Dear colleague,

The slope of $1/C^2$ against bias gives the doping at the edge of the depletion region, whatever the shape of the profile, and the built-in voltage is not needed. Below I derive this for a Schottky diode on your silicon epilayer, extend it to readings a finite voltage apart, and work through a set of numbers.

## Conventions and premises

The metal contact lies at $x=0$, and $x$ increases through the n-type epilayer towards the heavily doped n-type substrate. The net donor density is $N(x)=N_D(x)-N_A(x)$. It covers the epilayer and the transition into the substrate as one function. The reverse bias $V_R$ is positive when the substrate is positive with respect to the metal. The elementary charge is $q>0$, the contact area is $A$, and $\varepsilon$ is the full permittivity of silicon, that is, its relative permittivity times $\varepsilon_0$.

I assume the following.

1. The problem is one-dimensional, with constant $A$ and $\varepsilon$. The function $N(x)$ is continuous, positive and independent of bias.
2. The depletion approximation holds: the charge density is $qN(x)$ for $0<x<W$, and for $x>W$ the semiconductor is neutral and free of field.
3. The whole potential drop lies across the depletion region and equals $V_R+V_{bi}$, where $V_{bi}$ does not depend on bias. There is no interfacial layer.
4. The measured capacitance is $C=dQ/dV_R$, where $Q$ is the depletion charge. The edge $W$ follows the small measuring signal, and neither traps, leakage nor series resistance contribute to the reading.

A junction with a heavily doped p-type side obeys the same equations if the depletion width and the potential drop on that side are set to zero. For a p-type layer, reverse the signs of charge, field and bias polarity, and let $N$ stand for $N_A-N_D$.

## From the profile to the voltage

In the depletion region Gauss's law reads

$$\frac{dE}{dx}=\frac{qN(x)}{\varepsilon}.$$

By premise 2 the field vanishes at $W$. Integrating from $x$ to $W$ therefore gives

$$E(x)=-\frac{q}{\varepsilon}\int_x^W N(x')\,dx'.$$

The minus sign says that the field points towards the metal. The potential drop is minus the integral of the field:

$$V_R+V_{bi}=-\int_0^W E(x)\,dx=\frac{q}{\varepsilon}\int_0^W\!dx\int_x^W N(x')\,dx'.$$

The double integral covers the triangle $0<x<x'<W$. Its integrand is continuous, so the order of integration may be exchanged. At fixed $x'$ the variable $x$ runs from 0 to $x'$, which contributes a factor $x'$. Renaming the remaining variable, we have

$$V_R+V_{bi}=\frac{q}{\varepsilon}\int_0^W xN(x)\,dx. \tag{1}$$

Each sheet of donors thus contributes to the voltage in proportion to its distance from the metal.

## The capacitance gives the depth

The depletion charge is

$$Q=qA\int_0^W N(x)\,dx.$$

Differentiating $Q$ and equation (1) with respect to the upper limit gives

$$\frac{dQ}{dW}=qAN(W),\qquad \frac{dV_R}{dW}=\frac{qWN(W)}{\varepsilon}. \tag{2}$$

The second derivative in this pair is positive for $W>0$. Hence $V_R$ increases strictly with $W$, the relation can be inverted, and the chain rule applies:

$$C=\frac{dQ/dW}{dV_R/dW}=\frac{\varepsilon A}{W}. \tag{3}$$

The doping has cancelled. A small increase in bias uncovers a sheet of charge at $W$, and the same density $N(W)$ multiplies both the added charge and the added voltage. The depth therefore follows from $C$ before anything is known about the profile.

## The slope gives the doping

Equation (3) gives $1/C^2=W^2/(\varepsilon^2A^2)$. Differentiating with respect to bias and inserting $dW/dV_R$ from (2), we find

$$\frac{d(1/C^2)}{dV_R}=\frac{2W}{\varepsilon^2A^2}\,\frac{\varepsilon}{qWN(W)}=\frac{2}{q\varepsilon A^2N(W)}.$$

Solving for the density gives the result:

$$\boxed{N(W)=\frac{2}{q\varepsilon A^2\,\left|d(1/C^2)/dV\right|},\qquad W=\frac{\varepsilon A}{C}.} \tag{4}$$

The absolute value makes the formula independent of whether $V$ denotes reverse or forward bias. The constant $V_{bi}$ disappeared when (1) was differentiated. No form of $N(x)$ was assumed beyond premise 1.

If you prefer to differentiate $C$ itself, use $d(1/C^2)/dV_R=-2C^{-3}\,dC/dV_R$. Then

$$N(W)=-\frac{C^3}{q\varepsilon A^2\,dC/dV_R},$$

which is positive because $C$ falls as the reverse bias rises.

## Readings a finite voltage apart

Your data are pairs $(V_1,C_1)$ and $(V_2,C_2)$, with $V_2>V_1$ both reverse biases, rather than a derivative. Let $W_1$ and $W_2$ be the depths from (3), and define

$$\bar N_{12}=\frac{2\,(V_2-V_1)}{q\varepsilon A^2\left(1/C_2^2-1/C_1^2\right)}. \tag{5}$$

Subtracting (1) at the two biases gives $V_2-V_1=(q/\varepsilon)\int_{W_1}^{W_2}xN\,dx$. The difference in the denominator is $(W_2^2-W_1^2)/(\varepsilon^2A^2)$. Therefore

$$\bar N_{12}=\frac{\int_{W_1}^{W_2}xN(x)\,dx}{\int_{W_1}^{W_2}x\,dx}. \tag{6}$$

Within the premises, the finite difference is the mean doping between the two depths, weighted by $x$. This holds for a voltage step of any size. Since $N$ is continuous, the mean value theorem for integrals says that $N(x)=\bar N_{12}$ at some depth between $W_1$ and $W_2$.

## Why the intercept is less useful than the slope

Draw the straight line through two points of the $1/C^2$ plot and extend it to $1/C^2=0$. It meets the voltage axis at

$$V_0=V_1-\frac{q\bar N_{12}W_1^2}{2\varepsilon}.$$

Write $W_1^2/2=\int_0^{W_1}x\,dx$ and eliminate $V_1$ with (1). The result is

$$-V_0=V_{bi}+\frac{q}{\varepsilon}\int_0^{W_1}x\left[\bar N_{12}-N(x)\right]dx. \tag{7}$$

For uniform doping the integral vanishes and the intercept gives $V_{bi}$. If the doping between $W_1$ and $W_2$ exceeds that of the shallower layer, the integral is positive and $-V_0$ exceeds $V_{bi}$. The slope is local, while the intercept carries the whole profile between the metal and $W_1$.

## An example for the epilayer

Take a contact of area 1 mm² at 300 K. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The capacitances below are made-up readings, and the depths follow from (3).

| Reverse bias (V) | $C$ (pF) | $W$ (µm) |
|---:|---:|---:|
| 5 | 38.15 | 2.72 |
| 10 | 27.85 | 3.72 |
| 15 | 22.99 | 4.51 |
| 20 | 20.02 | 5.17 |
| 25 | 18.91 | 5.48 |
| 30 | 18.58 | 5.58 |

Equation (5), applied to neighbouring readings, gives the mean doping in each interval.

| Depth interval (µm) | $\bar N$ (cm⁻³) |
|---:|---:|
| 2.72 to 3.72 | 1.00 × 10¹⁵ |
| 3.72 to 4.51 | 1.00 × 10¹⁵ |
| 4.51 to 5.17 | 9.99 × 10¹⁴ |
| 5.17 to 5.48 | 2.00 × 10¹⁵ |
| 5.48 to 5.58 | 6.01 × 10¹⁵ |

The first three means agree within one per cent. The last two rise towards the substrate, and by the mean value theorem the doping reaches 6.01 × 10¹⁵ cm⁻³ somewhere in the deepest interval.

That last value rests on a small difference between two capacitances. Raising the final reading by 0.01 pF, with the others unchanged, raises it by 3.2 per cent.

The intercepts show the content of (7). The line through the first two readings gives $-V_0=$ 0.70 V, which would be the built-in voltage if the layer above had the same doping. The line through the last two gives $-V_0=$ 115 V. The increase comes from the integral in (7), since $V_{bi}$ is the same constant for both lines. The doping values in the second table needed neither intercept.

The plot below shows $1/C^2$ against reverse bias for the six made-up readings, with a contact area of 1 mm², and the lines through the first two and the last two. The first four readings lie close to the steeper line, while the last two fall below it, where the doping is higher. The flatter line is still far above zero at zero bias, so its intercept lies well outside the plotted range.

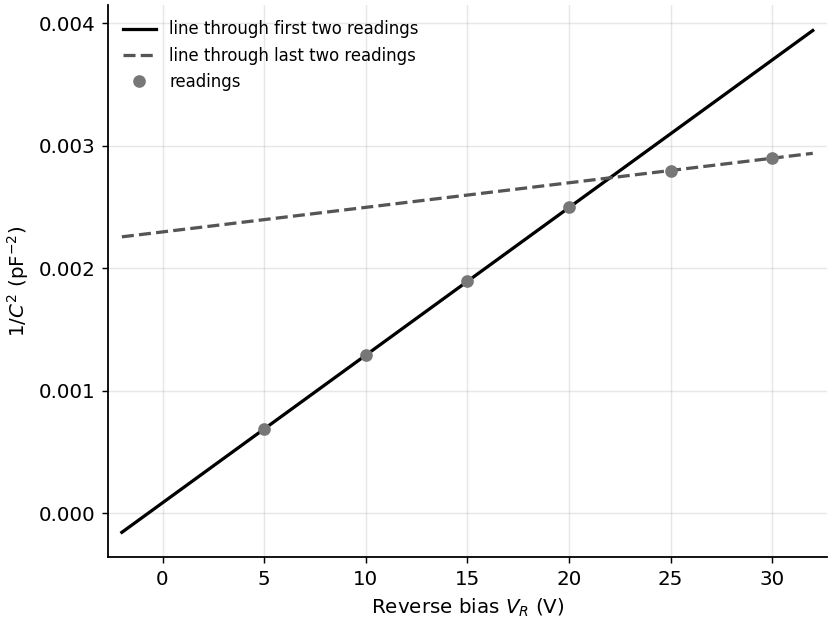

